# Irrep matrices from class sums: a wrong attempt and its repair

## Setting

Let $G\supset G_1\supset\dots$ be a multiplicity-free chain of finite groups ending in an abelian one. $G$ has order $h$ and unitary irreps $D^a$ of dimension $d_a$. In the regular representation, with orthonormal basis $|R\rangle$, a class sum $K$ of any member acts from the left, $K|R\rangle=|KR\rangle$, or from the right, $\bar K|R\rangle=|RK\rangle$.

Our model of a cation site in trigonal V$_2$O$_3$ assumes $O\supset D_3\supset C_3$, with $h=24$. Let $c$ be the threefold rotation $x\to y\to z\to x$, $Q$ the fourfold rotation $x\to y\to -x$, and $\omega=e^{2\pi i/3}$. The sum of the six fourfold rotations singles out $T_2$ by its eigenvalue $-2$. Within $T_2$, $c$ has eigenvalues $\omega^m$, ordered $m=0,1,-1$. The twofold class sum of $D_3$ gives $3$ for $m=0$ ($a_1$) and $0$ for $m=\pm1$ ($e$).

## Wrong attempt (do not use)

1. Normalised joint eigenvectors of all $K$ and $\bar K$ have components $\sqrt{d_a/h}\,D^a_{mn}(R)^*$, with $m$ labelled from the left and $n$ from the right.
2. Class sums commute with every element, so $\bar K=K$.
3. Hence $m=n$, and off-diagonal elements vanish.
4. The $T_2$ eigenvectors with $m=n$, taken positive at the identity, give

$$\tilde D(Q)=\tfrac13\,\mathrm{diag}(-1,\,2\omega^2,\,2\omega)\qquad\textbf{(wrong)}.$$

## Symptom

The trace, $-1$, is the correct character. But $\tilde D(Q)$ is not unitary, and $[\tilde D(Q)^4]_{00}=1/81$ although $Q^4$ is the identity. Moreover, $m=n$ supplies $\sum_a d_a=10$ vectors for a space of dimension 24.

## Faulty line

Step 2 holds precisely when $K$ lies in the centre of the algebra of $G$. Class sums of $G$ do, but those of a subgroup need not: $c$ is a class sum of $C_3$, and $cQ\ne Qc$.

## Mended derivation

Each class sum commutes with its own group, hence with the class sums of later members. Left and right actions commute by associativity.

A member's class sums are scalars on its irreps and distinguish them. Multiplicity-free branching down to one-dimensional irreps gives each basis vector of $D^a$ its own path through the chain. Thus $D^a_{mn}(K)=\lambda^a_m(K)\delta_{mn}$, with a different eigenvalue list for each $(a,m)$: the set is complete.

Define

$$|amn\rangle=\sqrt{d_a/h}\sum_R D^a_{mn}(R)^*\,|R\rangle .$$

By the great orthogonality theorem these $\sum_a d_a^2=h$ vectors are orthonormal. Relabelling the sum and using unitarity gives, for $g\in G$,

$$g|amn\rangle=\sum_k D^a_{km}(g)|akn\rangle,\qquad \bar g|amn\rangle=\sum_k D^a_{nk}(g)|amk\rangle .$$

So $K$ has eigenvalue $\lambda^a_m(K)$, while $\bar K$ has $\lambda^a_n(K)$. Each joint eigenspace is one-dimensional, which proves step 1 up to phases, with $m$ and $n$ independent. Choosing the phases in one column, $n=0$, fixes the rest through

$$D^a_{mn}(g)=\langle am0|g|an0\rangle .$$

For $T_2$, with $D_{\pm1,0}(Q)$ chosen positive,

$$D(Q)=\frac13\begin{pmatrix}-1&2\omega^2&2\omega\\2&2\omega^2&-\omega\\2&-\omega^2&2\omega\end{pmatrix}.$$

Rotating the orbitals $(yz+\omega^{-m}zx+\omega^{-2m}xy)/\sqrt3$ gives the same matrix.

## Size of the error

The attempt misses 14 of the 24 eigenvectors. In the Frobenius norm, $\|D(Q)-\tilde D(Q)\|/\|D(Q)\|=\sqrt{2/3}$, or 81.6 %. In the model, $Q$ carries $8/9$ of the $a_1$ orbital's weight, 88.9 %, into the $e$ pair. The wrong matrix transfers none and leaves a total probability of 0.111 instead of 1.

Step 3 of the wrong attempt discards the off-diagonal elements, and the plot follows the consequence through the weight left in the $a_1$ orbital after $p$ applications of $Q$. Both matrices give $1/9$ at $p=1$, but $D(Q)$ holds the remainder in the $e$ pair and returns all of it at $p=4$, as $Q^4=1$ requires. Under $\tilde D(Q)$ the weight falls as $9^{-p}$, drawn as a line through the integer values of $p$, and only 1.5 × 10⁻⁴ is left after the full turn.

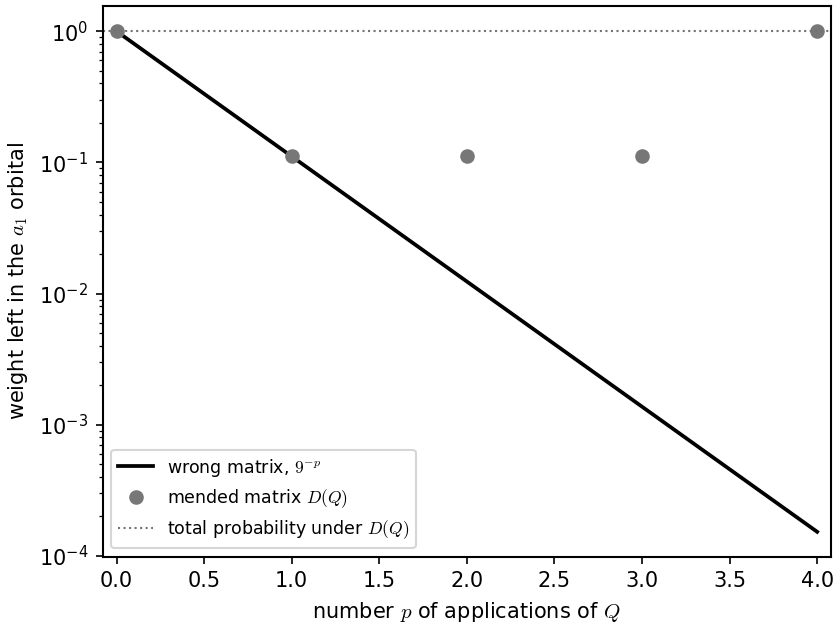

